# Wrong attempt: extension depletion voltage when the fixed charge exceeds the dose

**The attempt below is wrong:** it continues a formula beyond $Q_f=qD$.

## Model

A p-type junction termination extension of active dose $D$ lies on an n-type layer of doping $N$ and permittivity $\varepsilon$. The passivation carries a fixed positive sheet charge $Q_f$, and $q$ is the elementary charge. The premises are:

- The problem is one-dimensional in the depth $x$, with the extension and the fixed charge as sheets at $x=0$.
- No field leaves through the passivation.
- The depletion approximation holds, with a depletion depth $W\ge0$ smaller than the layer thickness (non-punch-through).

The voltage $V$ is the potential of the neutral n-layer relative to the extension, built-in part included. The depletion voltage $V_d$ is the smallest $V\ge0$ at which the extension holds no holes.

Take 4H-SiC with $Q_f/q$ = 3 × 10¹² cm⁻² after humidity stress. We assume $Q_f=0$ before stress, $D$ = 10¹² cm⁻², $N$ = 2 × 10¹⁵ cm⁻³, a relative permittivity of 10 and a layer thickness of 50 µm. All results belong to this model.

## The wrong attempt

With the extension emptied of holes, Gauss's law gives

$$Q_f-qD+qNW=0. \tag{1}$$

The field in the depleted layer is $E_x=-qN(W-x)/\varepsilon$, so

$$V=-\int_0^W E_x\,dx=\frac{qNW^2}{2\varepsilon}. \tag{2}$$

Eliminating $W$ yields

$$V_d=\frac{(qD-Q_f)^2}{2\varepsilon qN}. \tag{3}$$

Before stress, (3) gives 45.2 V. Inserting the stressed $Q_f$ gives **181 V (wrong)**, as if the stress had raised $V_d$ by a factor of 4.0.

## The symptom

The slope of (3),

$$\frac{\partial V_d}{\partial Q_f}=\frac{Q_f-qD}{\varepsilon qN},$$

is positive here. Yet positive fixed charge displaces holes, leaving fewer for the voltage to remove. Solving (1) exposes the contradiction: $W$ = −10 µm, a negative depth.

## The faulty line

The fault is the insertion of $Q_f>qD$ into (3). Equation (1) has a solution with $W\ge0$ if and only if $Q_f\le qD$. Squaring $W$ in (2) hides that condition.

## The mended derivation

Keep the hole sheet density $p_s\ge0$ in the balance, $Q_f-qD+qp_s+qNW=0$. With (2),

$$qp_s=qD-Q_f-\sqrt{2\varepsilon qNV}. \tag{4}$$

For $Q_f<qD$, the holes run out at the voltage (3).

For $Q_f\ge qD$, the right side of (4) is not positive at any $V\ge0$. The fixed charge has already emptied the extension, so $V_d=0$. Depleting the n-layer would add more positive charge; the excess is instead balanced by accumulated electrons of sheet density $n_s=Q_f/q-D$.

The split into two cases at $Q_f=qD$ is where the mended result leaves (3), as the plot of $V_d$ against $Q_f/q$ shows for $D$ = 10¹² cm⁻² and $N$ = 2 × 10¹⁵ cm⁻³. Both curves fall together from 45.2 V to zero at $Q_f=qD$. Beyond that point the mended $V_d$ stays at zero, while (3) climbs the other branch of its parabola, which belongs to $W<0$, and reaches the wrong 181 V at the stressed charge.

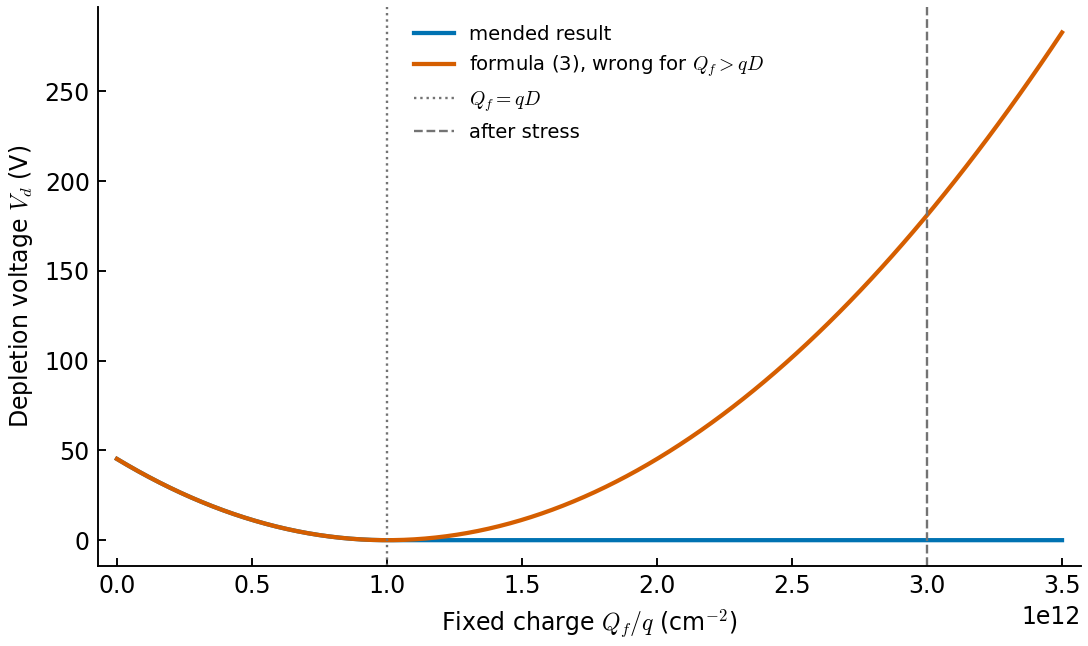

Together,

$$V_d=\frac{[\max(qD-Q_f,\,0)]^2}{2\varepsilon qN},$$

and the shift from the unstressed state is

$$\Delta V_d=\begin{cases}-\dfrac{Q_f(2qD-Q_f)}{2\varepsilon qN}, & Q_f<qD,\\[2ex] -\dfrac{qD^2}{2\varepsilon N}, & Q_f\ge qD.\end{cases}$$

## Size of the error

| Quantity after stress | Wrong | Mended |
|---|---|---|
| $V_d$ (V) | 181 | 0 |
| $\Delta V_d$ (V) | +136 | −45.2 |
| $W$ (µm) | −10 | 0 |

The attempt overstates $V_d$ by 181 V, its entire value, and reverses the sign of the shift. It also misses an electron sheet of 2.00 × 10¹² cm⁻².

For a larger assumed dose of 5 × 10¹² cm⁻², $Q_f<qD$ holds and (3) applies: the stress lowers $V_d$ from 1130 V to 181 V. The final value equals the wrong answer above because the two doses give opposite values of $qD-Q_f$, which the square cannot distinguish.